# The surface step as a shift of the half-loop core parameter

**On the energy balance.** Take a semicircular glide loop of radius $R$, with a Burgers vector of length $b$, centred on the free surface of an isotropic solid. The shear modulus is $\mu$, the Poisson ratio is $\nu$, and the resolved shear stress $\tau>0$ is uniform. The energy, measured from the loop-free crystal, is modelled for all $R>0$ by

$$E(R)=KR\ln\frac{\alpha R}{b}-\frac{\pi}{2}\tau bR^2+2gR. \tag{1}$$

The first term is the self-energy. Integrating the line-energy factor $(\mu b^2/4\pi)[\cos^2\theta+\sin^2\theta/(1-\nu)]$ over the character angle $\theta$ from $0$ to $\pi$ gives

$$K=\frac{\mu b^2(2-\nu)}{8(1-\nu)},$$

and the core parameter $\alpha$ collects the constants under the logarithm. The second term is the work of the stress over the swept area. The third belongs to the surface trace, of length $2R$. We set $g=+g_s$ if the loop creates a step of energy $g_s$ per length, and $g=-g_s$ if it removes one.

**On absorbing the step.** If $K$ and $g$ do not depend on $R$, then $2gR=KR\ln e^{2g/K}$, and

$$KR\ln\frac{\alpha R}{b}+2gR=KR\ln\frac{\alpha_sR}{b},\qquad \alpha_s=\alpha e^{s},\qquad s=\frac{2g}{K}. \tag{2}$$

This identity holds for any size and sign of $s$. The energy curve contains $\alpha$ and $g$ through $\alpha_s$ alone, so barriers at one kind of site cannot separate them, however many stresses are compared.

**On counting the parameters.** Both $K$ and $g$ are forces. Dimensional analysis lets the barrier, in units of $Kb$, depend on three groups: $\alpha$, $g/K$ and $\tau b^2/K$. Equation (2) merges the first two. Introduce

$$\ell=\frac{K}{\pi\tau b},\qquad x=\frac{R}{\ell},\qquad \tau_c=\frac{\alpha_sK}{\pi b^2},\qquad L=\ln\frac{\tau_c}{\tau}=L_0+s,$$

where $L_0=\ln(\alpha\ell/b)$. Then

$$\frac{E}{K\ell}=x(L+\ln x)-\frac{x^2}{2}, \tag{3}$$

and the single number $L$ fixes the shape of the curve. The stationary points obey

$$x-1-\ln x=L. \tag{4}$$

The left side has its minimum, zero, at $x=1$. For $L>0$ there is therefore a well at $x_-<1$ and a peak at $x_+>1$, with radii $R_\pm=\ell x_\pm$. They merge at $\tau=\tau_c$, above which no barrier exists. A step multiplies this threshold stress by $e^s$.

At either root, (3) equals $x^2/2-x$. The peak energy $E^*$ and the barrier $\Delta E$, which we measure from the well, are

$$E^*=K\ell\left(\frac{x_+^2}{2}-x_+\right),\qquad \Delta E=K\ell\,h(L),\qquad h=\frac{(x_+-1)^2-(1-x_-)^2}{2}. \tag{5}$$

**On the sign of the effect.** At a stationary point the shift of $x$ drops out of the first derivative of (3) with respect to $L$, which leaves $x$ itself. Equation (4) gives $dx/dL=x/(x-1)$. Hence

$$h'=x_+-x_->0,\qquad h''=\frac{x_+}{x_+-1}+\frac{x_-}{1-x_-}>0. \tag{6}$$

Creating a step raises the barrier, and removing one lowers it. Because $h$ is convex, the rise exceeds the fall.

A step-free loop at stress $\tau e^{-s}$ has the same $L$, but its $\ell$ is multiplied by $e^s$. This gives the scaling law

$$\Delta E(s,\tau)=e^{-s}\,\Delta E(0,\tau e^{-s}).$$

**On high stress, $L\to0^+$.** Put $x=1+u$ and $p=\sqrt{2L}$. Equation (4) becomes $u^2/2-u^3/3+u^4/4-\dots=p^2/2$, which inverts to

$$u_\pm=\pm p+\frac{p^2}{3}\pm\frac{p^3}{36}+O(p^4).$$

Thus $h'=2p+p^3/18+O(p^5)$, and integration from $h(0)=0$ gives

$$h=\frac{4\sqrt2}{3}L^{3/2}\left[1+\frac{L}{30}+O(L^2)\right]. \tag{7}$$

The barrier vanishes as $(\tau_c-\tau)^{3/2}$, with an exponent that the step does not change.

**On low stress, $L\to\infty$.** Iterating (4) gives $x_+-1=L+\ln L+O(\ln L/L)$ and $x_-\simeq e^{-1-L}$. From (5),

$$h=\frac{L^2}{2}\left[1+\frac{2\ln L}{L}+O\!\left(\frac{\ln^2L}{L^2}\right)\right]. \tag{8}$$

The barrier grows as $\tau^{-1}\ln^2(\tau_c/\tau)$. The leading terms of (7) and (8) cross at $L=128/9$, that is, at $\tau/\tau_c=$ 6.7 × 10⁻⁷. Even there the two terms of (7) give $h=$ 149, against 146 from (5).

**On weak and strong steps.** For $L_0>0$ and small $|s|$, equation (6) gives

$$\Delta E(s)-\Delta E(0)=2g(R_+-R_-)+\tfrac12K\ell\,h''s^2+O(s^3), \tag{9}$$

with the radii and $h''$ taken at $L_0$. The ratio of the second term to the first tends to $s/4L_0$ in the regime of (7), and to $s/2L_0$ in that of (8). The crossover from weak to strong steps thus lies at $|s|\sim L_0$, and it moves to zero as the stress approaches the step-free threshold.

Strong removal abolishes the barrier at $s=-L_0$, or $g_s=KL_0/2$. For strong creation, $s\to\infty$ at fixed $L_0$, equation (8) gives

$$\Delta E\simeq\frac{2g_s^2}{\pi\tau b}\left[1+\frac{2(L_0+\ln s)}{s}\right].$$

The leading factor is the maximum of $2g_sR-\pi\tau bR^2/2$ and no longer contains $K$.

**On the height of a bunch.** Model a step bunch as one riser of summed height $H\ge0$ lying along the trace. Assume that it costs $\gamma H$ per length and leaves the stress uniform. The loop displaces the surface by $d$, the normal component of its Burgers vector, so $g_s=\gamma d$. When this displacement opposes the riser,

$$g=\gamma\left(|H-d|-H\right)=\begin{cases}\gamma(d-2H), & H\le d,\\ -\gamma d, & H\ge d.\end{cases}$$

The step term changes sign at $H=d/2$ and saturates at $H=d$. A taller bunch gives no further gain, because one loop removes no more than the height $d$.

**On the length of a bunch.** Let a riser with $H\ge d$ follow the trace over a length $w$, with flat terrace beyond, and keep the loop centred on it. The step term is $-2g_sR$ for $2R\le w$ and $2g_sR-2g_sw$ for $2R\ge w$. It is no longer proportional to $R$, so no single $\alpha_s$ absorbs it.

At each $R$ the step term is the larger of these two expressions. Label pure removal and pure creation by r and c. Provided $E^*_{\rm r}>0$, the highest point of the curve is $\max(E^*_{\rm r},\,E^*_{\rm c}-2g_sw)$. It falls linearly with $w$ until

$$w_c=\frac{E^*_{\rm c}-E^*_{\rm r}}{2g_s}, \tag{10}$$

and is constant thereafter. Since $dE^*/ds=KR_+$, the length $w_c$ is the critical diameter $2R_+$ averaged over $s$ between removal and creation.

**On the numbers.** Take a model film standing for Si$_{0.5}$Ge$_{0.5}$ on Si(001), with steps bunched along $[1\bar10]$ after high-temperature growth. The assumed parameters are $\mu=$ 60 GPa, $\nu=$ 0.25, $b=$ 0.4 nm, misfit strain $f=$ 0.02, $\alpha=$ 1 and $\gamma=$ 1 J/m². All results below are the model's.

The model has a diamond lattice, with glide on $(111)$ along $[10\bar1]$. The mirror image of this system in $(110)$ has the same trace and makes the opposite step, so a bunch of either sense can be lowered. Here $d=b/\sqrt2$. An elementary step, a quarter of the cube edge high, has $H=d/2$. One such step therefore gives $g=0$, and a bunch of two or more gives $g=-g_s$.

The biaxial stress $2\mu f(1+\nu)/(1-\nu)$ resolves with the factor $1/\sqrt6$ to $\tau=$ 1.63 GPa. The scales are $K=$ 17.5 eV/nm, $g_s=$ 1.77 eV/nm, $\ell=$ 1.36 nm and $K\ell=$ 23.8 eV.

| Quantity | Flat terrace | Single step | Bunch |
|---|---|---|---|
| $s$ | 0.202 | 0 | −0.202 |
| $\alpha_s/\alpha$ | 1.22 | 1 | 0.817 |
| $\tau_c$ (GPa) | 6.82 | 5.57 | 4.55 |
| $L$ | 1.43 | 1.23 | 1.03 |
| $R_+$ (nm) | 5.12 | 4.74 | 4.34 |
| $E^*$ (eV) | 78.3 | 60.9 | 44.9 |
| $\Delta E$ (eV) | 80.5 | 63.6 | 48.3 |

All three sites lie on the high-stress side of $L=128/9$, and the two terms of (7) reproduce their barriers to within one part in a thousand. The step is weak, with $|s|/L_0=$ 0.165. In (9) the linear term is ±16.1 eV and the quadratic term is 0.75 eV. By (10), the bunch must follow the trace over 9.47 nm to lower the peak fully.

Does the step stay weak as the stress rises? The plot shows the barrier (5) against $\tau$ at the three sites, with $K$, $b$, $\alpha$ and $g_s$ held at the film's values and the bunch taken long enough to act fully. The terrace barrier is only 1.7 times that at the bunch at the film's 1.63 GPa, but the curves fan out as the bunch nears its threshold of 4.55 GPa, where its barrier vanishes while the other two remain finite.

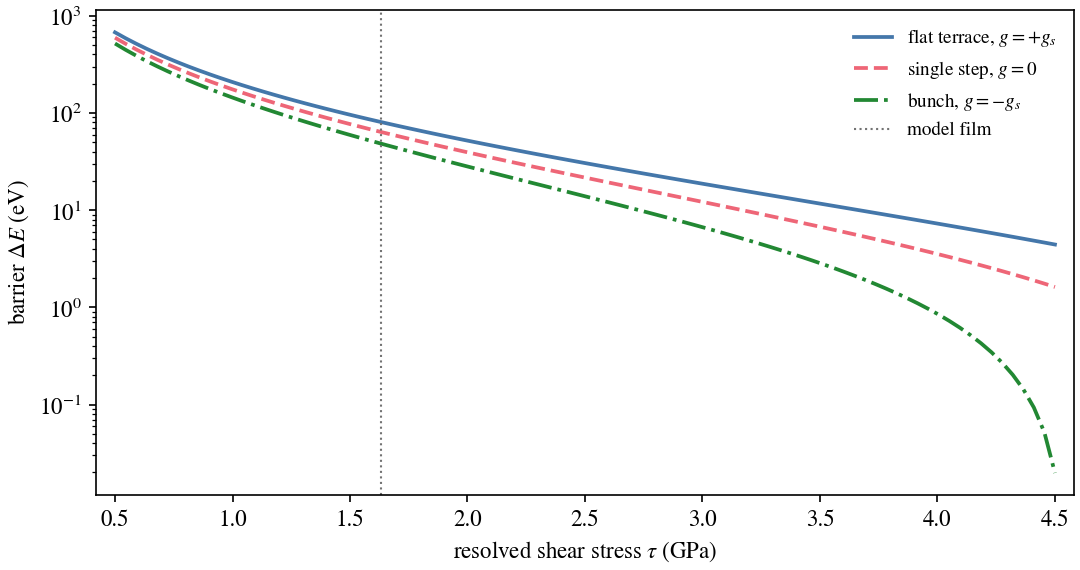

**On the rate.** Assume a nucleation rate per site proportional to $\exp(-\Delta E/k_BT)$, with a prefactor independent of the step. By (9), the rate changes by a factor $e$ at $|s|\simeq k_BT/[K(R_+-R_-)]$. At $T=$ 1000 K this crossover is 0.0011, so a step that is weak for the barrier is strong for the rate. A site on the bunch is faster than one on the terrace by 163 powers of ten.

The barrier at the bunch is still 560 $k_BT$. Abolishing it requires either a step energy of 10.7 eV/nm or a stress higher by the factor $\tau_c/\tau=$ 2.79.